\section{Fluorine emission at the end point of a polysilicon etch}

When a polysilicon film clears onto an inert stop layer, the plasma loses a consumer of F atoms and the F density rises. For a well-mixed reactor the relative rise is
\begin{equation}
x=\frac{k_s A}{V L_0},\qquad k_s\simeq\frac{\gamma\bar v}{4}\quad(\gamma\ll 1).
\label{eq:goal}
\end{equation}
The six problems below derive this relation and apply it to a wafer.

\textbf{Symbols.}
\begin{itemize}
\item $n$: density of F atoms, uniform over the reactor volume $V$ and up to the wafer surface.
\item $A$: open area of the film, treated as a flat surface.
\item $\gamma$: probability that an F atom striking the film is consumed.
\item $\bar v$: mean thermal speed of F atoms of mass $m$ at gas temperature $T$.
\item $L_0$: loss rate per F atom through every channel except the etched film (pumping, chamber walls, mask), in s$^{-1}$.
\item $G$: F atoms produced per unit volume and time.
\end{itemize}
Relative rises are referred to the signal \emph{before} clearing unless stated otherwise.

\subsection{Problem 1: How many atoms strike the film?}

The F atoms have a Maxwell velocity distribution. Find the number striking unit area per unit time, and express it through $\bar v$.

\textbf{Solution.} Let $u$ be the velocity component towards the surface. Atoms with $u>0$ arrive, and each velocity class contributes its density times $u$:
\begin{equation}
J=n\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du
 =n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The mean speed follows from the distribution of the speed $w$:
\begin{equation}
\bar v=\int_0^\infty 4\pi w^3\left(\frac{m}{2\pi k_BT}\right)^{3/2}e^{-mw^2/2k_BT}\,dw
=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:vbar}
\end{equation}
The ratio of the two square roots is $\sqrt{1/16}=1/4$, so
\begin{equation}
J=\frac{n\bar v}{4}.
\label{eq:flux}
\end{equation}

\subsection{Problem 2: What does the film consume?}

Define $k_s$ by writing the net flux into the film as $k_s n$. A consuming surface sends back fewer atoms than it receives, so the distribution next to it is no longer a full Maxwellian. Model the arriving and returning atoms as two half-Maxwellians at the same temperature, with densities $n_+$ and $n_-$. Find $k_s$ and its limit for small $\gamma$.

\textbf{Solution.} In a full Maxwellian half of the atoms move towards the surface, and together they carry the flux $n\bar v/4$. Their mean normal speed is therefore $\bar v/2$. The arriving flux is
\begin{equation}
J_+=\frac{n_+\bar v}{2}.
\end{equation}
A fraction $1-\gamma$ returns with the same mean normal speed, so $n_-=(1-\gamma)n_+$. The density at the surface is
\begin{equation}
n=n_++n_-=(2-\gamma)\,n_+ .
\end{equation}
The net flux is $\gamma J_+$. Eliminating $n_+$ gives
\begin{equation}
k_s=\frac{\gamma\bar v}{2(2-\gamma)}=\frac{\gamma\bar v/4}{1-\gamma/2}.
\label{eq:ks}
\end{equation}
To first order in $\gamma$ this is $k_s=\gamma\bar v/4$. Within the two-stream model the first-order form lies below Eq.~(\ref{eq:ks}) by the fraction $\gamma/2$ of the full value.

\subsection{Problem 3: By how much does the signal rise?}

Production $G$ and loss rate $L_0$ are the same before and after clearing, and etch products return no F atoms to the gas. The stop layer consumes no F.

(a) Find the stationary densities $n_b$ before and $n_a$ after clearing, and the relative rise.

(b) The F emission line has intensity $I_F=c_F E\,n$, where $E$ describes the exciting electrons and $c_F$ is fixed. A constant density $n_{Ar}$ of argon is added, whose line has intensity $I_{Ar}=c_{Ar}E\,n_{Ar}$ with the same factor $E$ and fixed $c_{Ar}$. Which signal shows the density rise even if $E$ changes at clearing?

\textbf{Solution.} (a) The film removes $k_sAn$ atoms per unit time from the whole reactor. Per unit volume the balance reads
\begin{equation}
\frac{dn}{dt}=G-L_0n-\frac{k_sA}{V}\,n .
\label{eq:balance}
\end{equation}
Setting the derivative to zero, with the film present and then with it gone, gives
\begin{equation}
n_b=\frac{G}{L_0+k_sA/V},\qquad n_a=\frac{G}{L_0}.
\end{equation}
Hence
\begin{equation}
\frac{n_a-n_b}{n_b}=\frac{L_0+k_sA/V}{L_0}-1=\frac{k_sA}{VL_0}=x .
\label{eq:rise}
\end{equation}
The production rate has cancelled. At fixed $L_0$ the rise is linear in $A$, with no condition that $x$ be small.

The choice of reference matters. Referred to the signal after clearing, the same step is
\begin{equation}
\frac{n_a-n_b}{n_a}=\frac{x}{1+x},
\label{eq:after}
\end{equation}
which is not linear in $A$ and stays below 1.

(b) The ratio $I_F/I_{Ar}=c_Fn/(c_{Ar}n_{Ar})$ does not contain $E$. It rises by the fraction $x$ whether or not $E$ changes. The bare intensity $I_F$ rises by $x$ if $E$ stays constant.

\subsection{Problem 4: How fast does the signal respond?}

The whole film clears at $t=0$. Find the relative rise as a function of time, and the time at which it reaches $9/10$ of its final value.

\textbf{Solution.} For $t>0$ the film term is gone, and Eq.~(\ref{eq:balance}) becomes $dn/dt=G-L_0n$ with $n(0)=n_b$. Its solution is
\begin{equation}
n(t)=n_a-(n_a-n_b)\,e^{-L_0t}.
\end{equation}
Subtracting $n_b$ and dividing by it gives
\begin{equation}
\frac{n(t)-n_b}{n_b}=x\left(1-e^{-L_0t}\right).
\end{equation}
The bracket equals $9/10$ when $e^{-L_0t}=1/10$, so
\begin{equation}
t_{9/10}=\frac{\ln 10}{L_0}.
\label{eq:t90}
\end{equation}
The loss rate $L_0$ thus sets both height and speed: a larger $L_0$ gives a faster but smaller step.

\subsection{Problem 5: What does a partly cleared wafer show?}

Let a fraction $s$ of the open area be cleared. The clearing is slow compared with $1/L_0$, so the density is taken at its stationary value for each $s$. Find the relative rise $r(s)$, its slope, and the cleared fraction that belongs to a given reading $r$.

\textbf{Solution.} The remaining film area is $(1-s)A$, so the stationary density is
\begin{equation}
n(s)=\frac{G/L_0}{1+x(1-s)} .
\end{equation}
Dividing by $n_b=(G/L_0)/(1+x)$ and subtracting 1 gives
\begin{equation}
r(s)=\frac{xs}{1+x(1-s)},\qquad
\frac{dr}{ds}=\frac{x(1+x)}{\left[1+x(1-s)\right]^2}.
\label{eq:partial}
\end{equation}
The slope grows from $x/(1+x)$ at $s=0$ to $x(1+x)$ at $s=1$, a factor $(1+x)^2$. If the area clears at a constant rate, the trace therefore steepens until the last film is gone and then turns flat.

Solving Eq.~(\ref{eq:partial}) for $s$ gives
\begin{equation}
s=\frac{r(1+x)}{x(1+r)} .
\label{eq:invert}
\end{equation}
At half the final rise, $r=x/2$, the cleared fraction is $(1+x)/(2+x)$, which is more than one half. Half the signal step thus means that more than half of the film has cleared.

The stationary rise $r(s)$ of Eq.~(\ref{eq:partial}) is plotted as a fraction of its final value $x$ against the cleared fraction $s$, for $x=1/4$, 1 and 4. Each curve steepens towards $s=1$, and the larger $x$ is, the more film has cleared when the curve crosses the line at half the final rise.

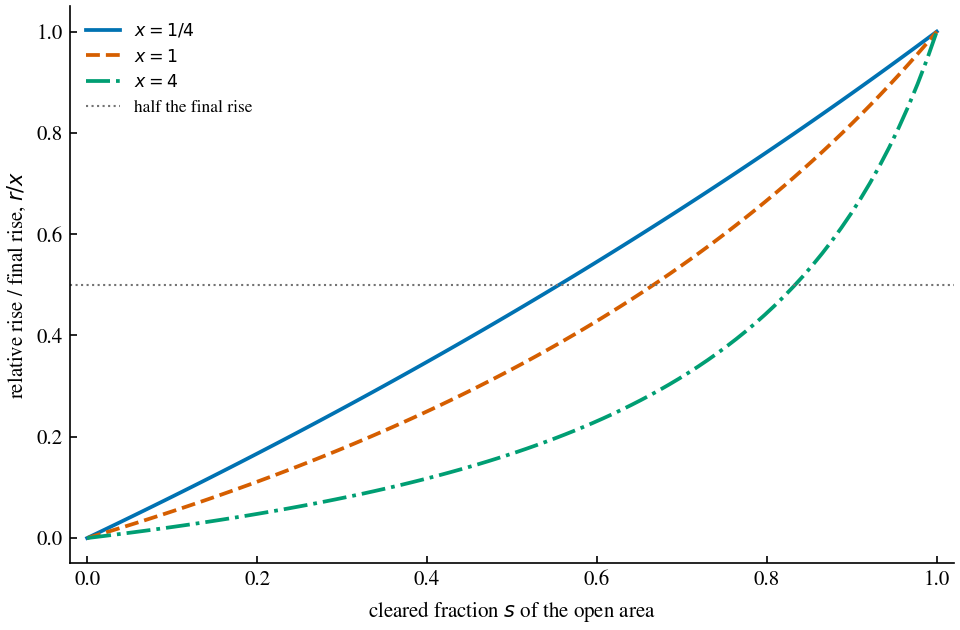

\subsection{Problem 6: The 50-percent-open wafer}

A polysilicon film on a wafer of diameter 200 mm has an open area of 50 percent. The F atom has mass 18.998 amu. The model reactor has these assumed parameters: gas temperature 400 K, volume 0.03 m$^3$, loss rate $L_0=$ 10 s$^{-1}$, and consumption probability $\gamma=$ 0.02.

(a) Find the relative rise at end point.

(b) Find the response time, and the cleared fraction at half the final rise when the film clears over an assumed 10 s.

(c) The monitor resolves an assumed relative rise of 1 percent. Which open areas give a detectable step? Keep $L_0$ the same for every mask.

\textbf{Solution.} (a) Work through Eq.~(\ref{eq:goal}) from right to left.
\begin{itemize}
\item Mean speed, Eq.~(\ref{eq:vbar}): $\bar v=$ 668 m/s.
\item Film coefficient: $k_s=\gamma\bar v/4=$ 3.34 m/s.
\item Open area: $A=$ 157 cm$^2$.
\item Loss rate to the film: $k_sA/V=$ 1.75 s$^{-1}$.
\end{itemize}
Dividing the last rate by $L_0$ gives the relative rise
\begin{equation}
x=\frac{k_sA}{VL_0},
\end{equation}
which is 17.5 percent of the signal before clearing. Referred to the signal after clearing, Eq.~(\ref{eq:after}), the same step is 14.9 percent. With the full coefficient of Eq.~(\ref{eq:ks}) in place of $\gamma\bar v/4$, the rise is 17.7 percent of the signal before clearing.

(b) Equation~(\ref{eq:t90}) gives $t_{9/10}=$ 0.230 s. The clearing time is 100 times $1/L_0$, so the slow-clearing relations of Problem 5 are used. At half the final rise, 54.0 percent of the open area has cleared. The slope at the end of clearing is 1.38 times the slope at its start.

(c) By Eq.~(\ref{eq:rise}) the rise scales with the open area:

\begin{tabular}{cc}
Open area (percent of wafer) & Relative rise (percent) \\
\hline
50 & 17.5 \\
10 & 3.50 \\
1 & 0.350 \\
\end{tabular}

Let $\delta$ be the smallest resolved rise and $A_w$ the wafer area. Setting $x=\delta$ gives the smallest detectable open fraction,
\begin{equation}
f_{\min}=\frac{\delta\,V L_0}{k_sA_w},
\end{equation}
which is 2.86 percent of the wafer. The first two rows of the table lie above this limit and the third lies below it. A smaller open area can be recovered by lowering $V L_0$: at fixed $\delta$ and $k_s$, halving $V L_0$ halves $f_{\min}$. If this is done through $L_0$ at fixed $V$, Eq.~(\ref{eq:t90}) shows that the response time doubles.

These values belong to the model reactor, since they rest on its assumed parameters.